Dear colleague,

For your blue-laser pulse on a Sb₂Te₃ film, take this question: if the pulse energy stays fixed and the focal spot is made narrower or wider, does the written mark grow or shrink, and by how much?

I treat a model film with these premises. The beam is Gaussian, and w is its 1/e² intensity radius at the film. A point switches exactly when the incident fluence there reaches a threshold Fth, and it counts as switched at every higher fluence. Heating is local, with no lateral heat flow. Pulse duration, pulse shape, absorbed fraction and Fth do not change with w.

THE MARK RADIUS

A pulse of energy E delivers, at distance ρ from the axis, the fluence

F(ρ) = [2E/(πw²)] exp(−2ρ²/w²).

The prefactor makes the integral of F over the film equal to E. Since F falls with ρ, the switched region is a disc. Setting F(r) = Fth at its rim gives

r = w √[½ ln(E/Eth)], with Eth = πw²Fth/2, for E ≥ Eth.

At fixed w, r² is therefore linear in ln E with slope w²/2. When w changes, Eth changes too, in proportion to w².

The reference pulse has E = 120 pJ and w = 300 nm. For the threshold I use an assumed value, Fth = 20 mJ/cm². Then Eth = 28.3 pJ, E/Eth = 4.24 and r = 255 nm. These radii belong to the model, not to a measured Sb₂Te₃ film.

Now change w alone, to 240, 350, 480, 600 and 660 nm.

PREDICTION BY REASONING

Widening the spot does two things. It dilutes the energy, which lowers the peak, and it flattens the profile, which favours the outskirts. To see which effect wins, watch the fluence at the old rim: if it rises above Fth, the mark grows; if it drops below, the mark shrinks. At a fixed point,

d ln F/d ln w = 4ρ²/w² − 2.

The fluence there rises with w until w = √2 ρ and falls afterwards. For the old rim this turning point lies at w = 361 nm.

• 240 nm: the whole change lies below the turning point. Narrowing takes fluence from the old rim, so the mark shrinks, although its centre receives more.

• 350 nm: this change also lies below the turning point, but in the other direction. The old rim gains fluence and the mark grows.

• 480 nm: the turning point has been passed. Dilution divides the fluence at the old rim by 2.56, while flattening multiplies it by 2.41. Dilution wins and the mark shrinks.

• 600 nm: the peak fluence falls to 1.06 times Fth. The centre still switches, but the mark is smaller than at 480 nm.

• 660 nm: the peak is 0.877 times Fth. No point reaches the threshold, so there is no mark.

PREDICTION BY CALCULATION

Inserting each w into the radius formula, with Eth recalculated each time, gives the following radii and changes from the reference:

w = 240 nm: r = 233 nm, change -8.5 %
w = 350 nm: r = 264 nm, change 3.5 %
w = 480 nm: r = 241 nm, change -5.4 %
w = 600 nm: r = 103 nm, change -59.5 %
w = 660 nm: no mark, because E < Eth

The signs agree with the reasoning. For a small change of w, differentiating the radius formula gives

d ln r/d ln w = 1 − 1/ln(E/Eth), for E > Eth.

At the reference this equals 0.308, so to first order a 1 % wider spot gives a mark 0.308 % larger in radius.

WHERE THE RESPONSE CHANGES SIGN

The derivative is positive for E > e·Eth and negative for Eth < E < e·Eth, where e is the base of natural logarithms. At fixed E, the largest mark therefore occurs at E = e·Eth, which means

w* = √[2E/(πe·Fth)] and r* = w*/√2.

Here w* = 375 nm and r* = 265 nm. The mark vanishes at √e·w* = 618 nm, where E = Eth.

The mark radius rises to a broad maximum at w*, then falls ever more steeply until the mark vanishes. The curve shows r against w with E = 120 pJ and Fth = 20 mJ/cm² held fixed, and zero radius stands for no mark. The points are the reference and the four other spot radii above that leave a mark.

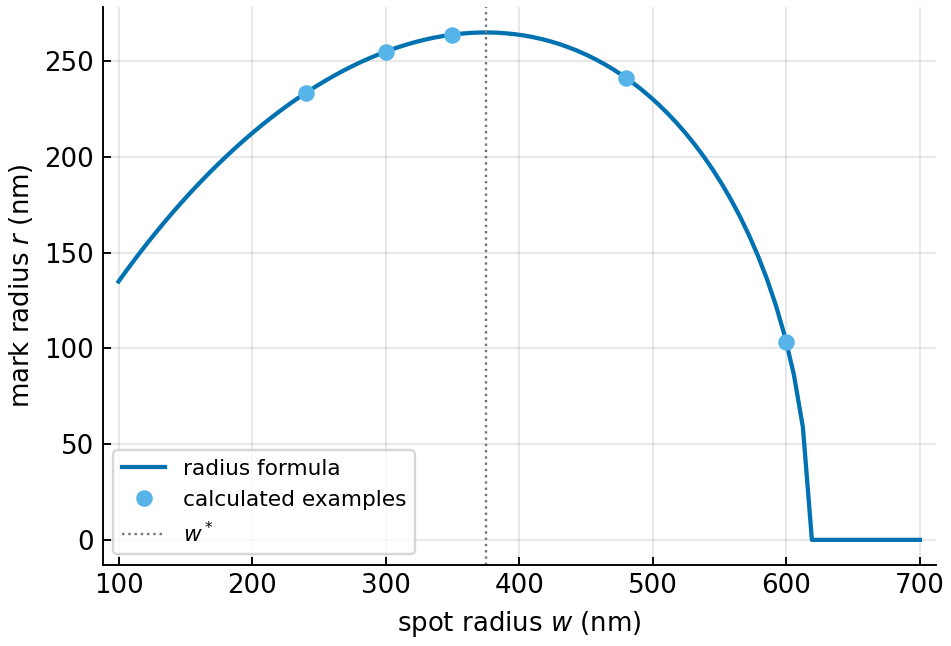

This also tells you how to read a plot of r² against ln E. Going from 300 to 480 nm multiplies both the slope and Eth by 2.56. The line for the wider spot is steeper but starts at a higher energy, and at 120 pJ it still lies below the line for the narrower one. A steeper line thus does not by itself mean a larger mark: you need both the slope, which gives w, and the intercept, which gives Eth.